## Constriction length of a periodic stripe mask

A precursor that diffuses towards a masked wafer has to converge on the windows before it is consumed. For a periodic array of stripes this convergence adds a diffusion resistance equal to that of an extra gas layer of thickness $L$, the constriction length. We find $L$ by conformal mapping, bound the error of using it in a boundary layer of finite thickness, and obtain the growth rate in the windows.

### Premises and conventions

The wafer surface is the plane $y=0$, and the gas lies at $y>0$. The windows are infinitely long parallel stripes of width $w$, repeated along $x$ with period $p$, where $0<w<p$. They occupy $|x-np|\le w/2$ for all integers $n$, and the rest of the plane is mask. Nothing depends on the coordinate along the stripes. The premises are the following.

1. A single dilute precursor, of number density $C(x,y)$, moves through an isothermal gas at rest by Fick's law with a constant diffusivity $D$. Its mean free path is taken to be small compared with the widths of window and mask, and it does not react in the gas.
2. The boundary layer has thickness $d$, and on the plane $y=d$ the density is held at $C_0$.
3. The windows are perfectly absorbing, so that $C=0$ on them. Each absorbed molecule adds one atom, at the place where it arrives, to a crystal of atomic density $N$.
4. The mask is inert: it neither consumes the precursor nor carries it along the surface.
5. Windows and mask are coplanar, and the diffusion field is the steady one for this fixed geometry. It has period $p$ and is continuous up to the boundary, the window edges included.

In the steady state the divergence of the flux $-D\nabla C$ vanishes, so

$$
\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}=0,\qquad 0<y<d, \tag{1}
$$

with the boundary conditions

$$
C(x,d)=C_0,\qquad C(x,0)=0\ \text{ on the windows},\qquad \frac{\partial C}{\partial y}(x,0)=0\ \text{ on the mask}. \tag{2}
$$

Fluxes are counted positive towards the wafer. The local flux into the surface is $j(x)=D\,\partial C/\partial y$ at $y=0$, and $J$ denotes its average over a whole period, mask included. One period receives $Jp$ molecules per unit time and unit stripe length, and all of them enter a window of width $w$. The growth rate averaged over the window is therefore

$$
G=\frac{p}{w}\,\frac{J}{N}. \tag{3}
$$

Without a mask the solution is $C=C_0y/d$, the flux is $DC_0/d$, and the blanket growth rate is $G_{\mathrm b}=DC_0/(Nd)$. For the masked wafer we define an effective thickness $d_{\mathrm{eff}}$ by

$$
J=\frac{DC_0}{d_{\mathrm{eff}}}. \tag{4}
$$

The problem is to find $d_{\mathrm{eff}}$.

### A comparison principle

Let $h$ be harmonic in the layer, periodic in $x$ and continuous up to the boundary, with $\partial h/\partial y=0$ on the mask. Even reflection in $y=0$ continues $h$ harmonically across the mask, so that mask points become interior points. By the maximum principle a nonconstant harmonic function has no interior extremum. The largest and smallest values of $h$ are thus taken on the windows or on the plane $y=d$. In particular, if $h=0$ on the windows and $h\ge0$ at $y=d$, then $h\ge0$ throughout the layer.

The difference of two solutions of (1) and (2) vanishes on the windows and at $y=d$. Applying the principle to this difference and to its negative shows that the solution is unique.

### The field above the mask in a half-space

We first construct a harmonic function $u(x,y)$ in the whole half-space $y>0$ that obeys the two surface conditions in (2) and has unit mean gradient along $y$. It has the dimension of a length. By periodicity and mirror symmetry it is enough to work in the cell $|x|<p/2$, $y>0$, and to require $\partial u/\partial x=0$ on its sides. Introduce

$$
a=\frac{\pi x}{p},\qquad \eta=\frac{\pi y}{p},\qquad s=\sin\frac{\pi w}{2p},
$$

so that $0<s<1$. The function

$$
\zeta=\sin(a+i\eta)=\sin a\cosh\eta+i\cos a\sinh\eta \tag{5}
$$

maps the cell conformally onto the upper half of the $\zeta$ plane. The bottom of the cell goes into the real segment $|\zeta|\le1$, and its sides, where $\zeta=\pm\cosh\eta$, go into the rest of the real axis. The window becomes the segment $|\zeta|\le s$. The mask and the sides, which together form the part of the boundary that no flux crosses, become the two real rays $|\zeta|>s$.

A second map of the same kind, scaled by $s$, is

$$
\zeta=s\sin(\varphi+iv),\qquad |\varphi|<\frac{\pi}{2},\quad v>0. \tag{6}
$$

It takes a half-strip in the plane of $\varphi+iv$ onto the same upper half-plane. The bottom of this half-strip, $v=0$, corresponds to $|\zeta|\le s$, and its sides, $\varphi=\pm\pi/2$, correspond to the two rays. Equating (5) and (6) defines $\varphi+iv$ as an analytic function of $a+i\eta$, with $v=0$ on the window and $\varphi=\pm\pi/2$ on the mask and on the sides of the cell. We set

$$
u=\frac{p}{\pi}\,v. \tag{7}
$$

As the imaginary part of an analytic function, $u$ is harmonic, and it vanishes on the window. The Cauchy–Riemann equations read

$$
\frac{\partial v}{\partial y}=\frac{\partial\varphi}{\partial x},\qquad \frac{\partial v}{\partial x}=-\frac{\partial\varphi}{\partial y}. \tag{8}
$$

On the mask $\varphi$ does not vary with $x$, so $\partial u/\partial y=0$ there. On the sides $\varphi$ does not vary with $y$, so $\partial u/\partial x=0$ there, and even reflection in the sides extends $u$ to a periodic harmonic function. At any height the mean gradient is

$$
\frac1p\int_{-p/2}^{p/2}\frac{\partial u}{\partial y}\,dx=\frac1\pi\int_{-p/2}^{p/2}\frac{\partial\varphi}{\partial x}\,dx=1, \tag{9}
$$

because $\varphi$ runs from $-\pi/2$ to $\pi/2$ across the cell. The function (7) thus has all the required properties.

On the window $v=\eta=0$, and (5) and (6) give $\varphi=\arcsin[(\sin a)/s]$. By (8) the gradient there is

$$
f(x)\equiv\frac{\partial u}{\partial y}(x,0)=\frac{\cos(\pi x/p)}{\sqrt{s^2-\sin^2(\pi x/p)}},\qquad |x|<\frac w2, \tag{10}
$$

and its integral over the window is $p$. On the mask $\varphi=\pi/2$ for positive $x$, so that $s\cosh v=\sin a$ and

$$
u(x,0)=\frac p\pi\operatorname{arcosh}\frac{\sin(\pi x/p)}{s},\qquad \frac w2\le x\le\frac p2. \tag{11}
$$

### The constriction length

To find $u$ far from the surface, separate the real and imaginary parts of (5) and (6):

$$
s\sin\varphi\cosh v=\sin a\cosh\eta,\qquad s\cos\varphi\sinh v=\cos a\sinh\eta .
$$

For $\eta>0$, eliminating $\varphi$ by $\sin^2\varphi+\cos^2\varphi=1$ gives

$$
\sin^2a\,\frac{\cosh^2\eta}{s^2\cosh^2v}+\cos^2a\,\frac{\sinh^2\eta}{s^2\sinh^2v}=1. \tag{12}
$$

The left side is a weighted mean of two fractions, each of which decreases as $v$ increases. The mean can equal 1 only if $v$ lies between the two values at which the separate fractions equal 1. These values, $v_-$ and $v_+$, are given by

$$
\sinh v_-=\frac{\sinh\eta}{s},\qquad \cosh v_+=\frac{\cosh\eta}{s}. \tag{13}
$$

They are attained above the centre of the window and above the centre of the mask, respectively. From (13),

$$
\sinh(v_++v_-)\sinh(v_+-v_-)=\sinh^2v_+-\sinh^2v_-=\frac{1-s^2}{s^2}.
$$

The right side is positive, so $v_+>v_-$. It follows that $\sinh(v_++v_-)>\sinh2v_->2\sinh^2v_-=2\sinh^2\eta/s^2$. Since a positive number is smaller than its hyperbolic sine,

$$
0<v_+-v_-<\frac{1-s^2}{2\sinh^2\eta}. \tag{14}
$$

The variation of $v$ along $x$ therefore dies out exponentially with height.

Now consider the value $v_0=\eta+\ln(1/s)$. Writing out the exponentials gives

$$
\sinh v_0-\frac{\sinh\eta}{s}=\frac{\cosh\eta}{s}-\cosh v_0=\frac{1-s^2}{2s}\,e^{-\eta}>0 .
$$

Comparison with (13) shows that $v_-<v_0<v_+$. Both $v$ and $v_0$ lie in an interval whose width (14) tends to zero, so $v-v_0\to0$ as $\eta\to\infty$, uniformly in $x$. Multiplying by $p/\pi$, we find $u-y\to L$, with

$$
\boxed{L=\frac p\pi\ln\frac{1}{\sin\left(\pi w/2p\right)}} \tag{15}
$$

Far from the wafer the field is that of a uniformly absorbing plane placed a distance $L$ below the real surface.

By (9) the average of $u$ over a period rises with unit slope at every height, so this average equals $y+L$ all the way down to the surface. Hence $L$ is also the mean of $u$ over the plane $y=0$: it measures the density that has to remain above the mask to drive the precursor sideways into the windows.

### A boundary layer of finite thickness

On the plane $y=d$ the function $u$ is not constant, so no multiple of it satisfies the first condition in (2). It can, however, be used to enclose the solution. Let $u_\pm=(p/\pi)v_\pm$, evaluated at $\eta=\pi d/p$. Then $u_-\le u(x,d)\le u_+$, and also $u_-<d+L<u_+$.

The two functions $C-C_0u/u_+$ and $C_0u/u_--C$ are harmonic, vanish on the windows, have zero normal derivative on the mask and are nonnegative at $y=d$. The comparison principle gives

$$
\frac{C_0\,u(x,y)}{u_+}\le C(x,y)\le\frac{C_0\,u(x,y)}{u_-} \tag{16}
$$

throughout the layer. On a window all three members vanish. Dividing by $y$, letting $y\to0$ and multiplying by $D$ therefore yields

$$
\frac{DC_0f(x)}{u_+}\le j(x)\le\frac{DC_0f(x)}{u_-}. \tag{17}
$$

The integrals of $f$ and $j$ over the window are $p$ and $Jp$. With the definition (4), integration of (17) gives $u_-\le d_{\mathrm{eff}}\le u_+$. Thus $d_{\mathrm{eff}}$ and $d+L$ lie in the same interval, whose width is bounded by (14), and

$$
\frac{|d_{\mathrm{eff}}-(d+L)|}{d+L}<\varepsilon,\qquad \varepsilon=\frac{p}{2\pi(d+L)}\,\frac{1-s^2}{\sinh^2(\pi d/p)}. \tag{18}
$$

For $d\gg p$ the bound falls off as $e^{-2\pi d/p}$ times $p/(d+L)$. Already at $d=p$ it is below 0.0012 for every window width, as follows from (18) with $L$ and $s$ replaced by zero and the result rounded upwards. Putting $d_{\mathrm{eff}}=d+L$ in (4) and (3) gives the mean window rate,

$$
\boxed{G=\frac pw\,\frac{DC_0}{N(d+L)}} \tag{19}
$$

Under premises 1 to 5, the ratio of (19) to the rate that follows from (1) and (2) differs from 1 by less than $\varepsilon$. By (16) and (17) the same bound applies to the field $C=C_0u/(d+L)$ and to the local flux $j=DC_0f/(d+L)$. The resistance per unit wafer area, $C_0/J$, is the sum of a boundary-layer term $d/D$ and a constriction term $L/D$, and the latter is fixed by the mask geometry and the diffusivity.

### Consequences

**Comparison with blanket growth.** Dividing (19) by $G_{\mathrm b}$ gives

$$
\frac{G}{G_{\mathrm b}}=\frac pw\,\frac{d}{d+L}. \tag{20}
$$

The factor $d/(d+L)$ is the uptake of the masked wafer relative to that of a bare one. The factor $p/w$ expresses the concentration of this uptake into the windows. Since $L>0$, the enhancement is smaller than the area ratio $p/w$, and it approaches that ratio as $L/d\to0$.

**Dependence on the window width.** Differentiating (15) at fixed period gives $\partial L/\partial w=-\tfrac12\cot(\pi w/2p)$, which is negative: wider windows constrict less. Expanding the sine for narrow windows, and for narrow mask strips, gives

$$
L=\frac p\pi\left[\ln\frac{2p}{\pi w}+\frac16\left(\frac{\pi w}{2p}\right)^2+\dots\right]\quad(w\ll p),\qquad L\simeq\frac{\pi(p-w)^2}{8p}\quad(p-w\ll p). \tag{21}
$$

For narrow windows the period sets the scale of $L$, and the width enters through a logarithm. As the mask disappears, $L$ vanishes quadratically and (19) returns to the blanket rate.

The exact length (15) is compared in the figure with the leading logarithm and the quadratic form of (21), all in units of the period and as functions of the open fraction $w/p$. Both approximations lie below the exact curve: the logarithm falls short by 2.7 % at $w/p=1/4$ and the quadratic form by 2.6 % at $w/p=3/4$, and each improves towards its own limit. The seed stripes of the numerical illustration below, marked at $w/p$ = 0.020, lie well within the logarithmic regime.

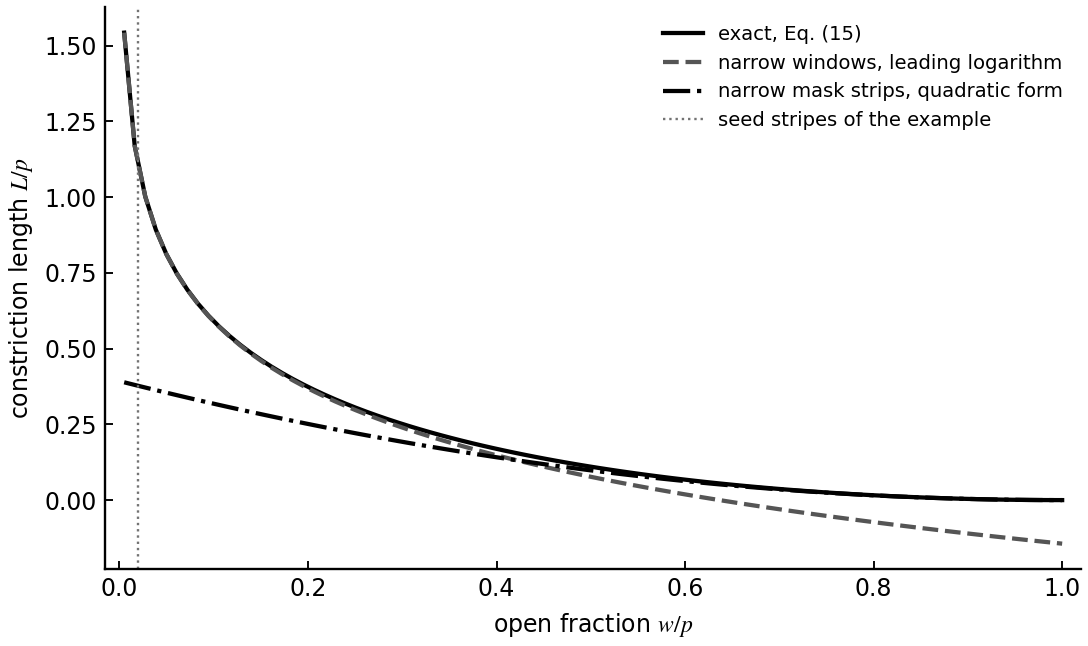

**Distribution across a window.** The local growth rate is $g(x)=j(x)/N=(w/p)\,G f(x)$. At the centre, (10) gives $g(0)/G=w/(ps)$, which tends to $2/\pi$ for narrow windows. Towards an edge the rate diverges as the inverse square root of the distance from the edge, and this divergence is integrable. Integrating (10) shows that the band $|x|<x_1$ receives the fraction

$$
\Phi(x_1)=\frac2\pi\arcsin\frac{\sin(\pi x_1/p)}{s} \tag{22}
$$

of the window's supply. Half of the supply arrives within $|x|<x_{1/2}$, where $\sin(\pi x_{1/2}/p)=s/\sqrt2$.

**A condition on the surface kinetics.** Suppose that premise 3 is replaced by a first-order law $j=k_sC$ on the windows, with a positive rate constant $k_s$. The density still cannot exceed $C_0$: a larger maximum would have to lie on a window, where the positive flux makes $C$ increase into the gas. The growth rate is then at most $k_sC_0/N$. A necessary condition for such a surface to reach the rate (19) is therefore

$$
k_s\ge k^*=\frac pw\,\frac{D}{d+L}. \tag{23}
$$

### Numerical illustration: seed stripes for lateral overgrowth of silicon

Take seed windows of width 5 µm at a period of 250 µm, at the start of growth, when seed and mask are treated as coplanar. The open fraction is $w/p$ = 0.020, and $s$ = 0.0314. Equation (15) gives

$L$ = 275 µm,

which is 55.1 times the window width and exceeds the period. This length follows from the mask dimensions alone.

For the rates, take a model system with the following assumed parameters: a boundary layer of thickness $d$ = 2 mm, a diffusivity $D$ = 5 cm²/s, a precursor density $C_0$ = 1.0 × 10¹⁴ cm⁻³ and an atomic density of the crystal $N$ = 5.0 × 10²² cm⁻³. The rates that follow are those of this model. With $d/p$ = 8.0, the bound (18) is $\varepsilon$ = 1.0 × 10⁻²³.

| Quantity | Expression | Value |
|---|---|---|
| Blanket rate | $DC_0/(Nd)$ | 0.500 nm/s |
| Uptake relative to a bare wafer | $d/(d+L)$ | 0.879 |
| Enhancement over blanket growth | Eq. (20) | 43.9 |
| Mean window rate | Eq. (19) | 22.0 nm/s |
| Rate at the window centre | $Gw/(ps)$ | 14.0 nm/s |
| $C/C_0$ at the centre of the mask | $u(p/2,0)/(d+L)$, Eq. (11) | 0.145 |
| Least rate constant allowed by (23) | $k^*$ | 11.0 m/s |

By (22), half of the supply lands in the two edge bands of each seed, each 0.732 µm wide. Leaving $L$ out of (19) would give an enhancement of 50 and would overstate the window rate by 13.8 %.

For a flat absorbing stripe twice as wide at the same period, the constriction length is 220 µm. The uptake per period then rises by 2.5 %, and because it is spread over twice the width, the mean window rate falls from 22.0 nm/s to 11.3 nm/s.